A copper film held at fixed strain relaxes from stress $\sigma_0$ as dislocations jump obstacles. In this model, forward and reverse jumps balance at $\sigma_i$, and the barrier is assumed symmetric. All four cases start with the same forward rate; a stress drop of $a$ slows forward jumps by a factor $e$.

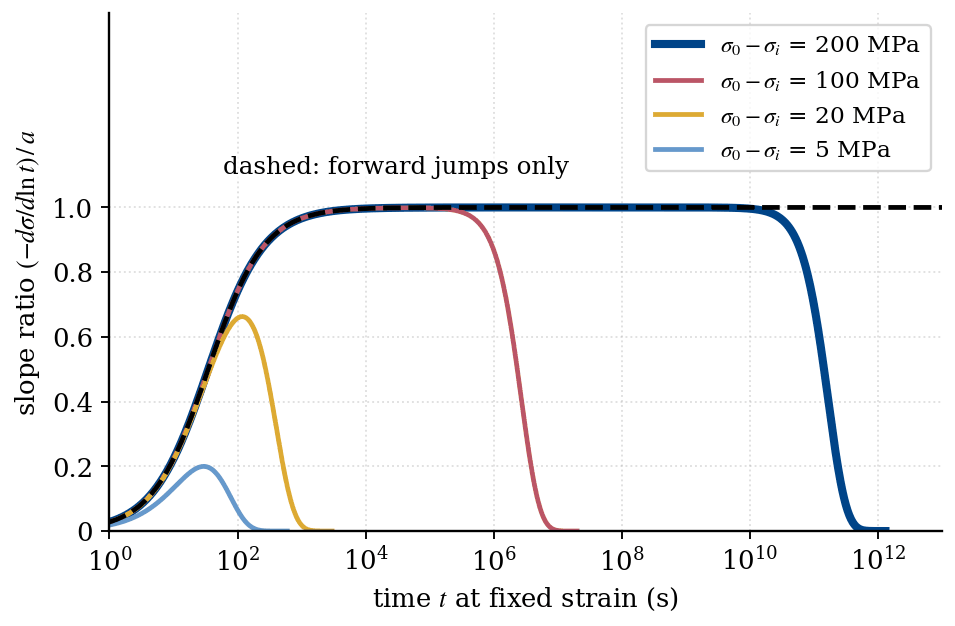

**1. Why does a plateau exist?**

After each drop of $a$, the next takes $e$ times as long. Equal ratios of time therefore bring equal drops, and the slope ratio stays at 1.

**2. What does the gap between the salmon and dark-blue falls reveal?**

Both plateaus end when the remaining drive is about $a$ and reverse jumps count. Dark blue must first shed 100 MPa more, which multiplies the time by $e^{100\,\mathrm{MPa}/a}$. Measure the gap at half height as $N$ decades: $a=100/(2.3N)$ MPa, about 9 MPa.

**3. Why has the light-blue curve no plateau?**

Its drive starts below $a$, so reverse jumps matter at once. The net rate is then nearly proportional to the remaining drive, and the decay is nearly exponential. Such a decay peaks at $(5/9)/e\approx0.20$, as drawn.

**4. Does this rule predict the yellow peak?**

It gives $(20/9)/e\approx0.8$; compare the curve. At this drive the rate grows faster than linearly, spreading the drop over more logarithmic time and flattening the peak.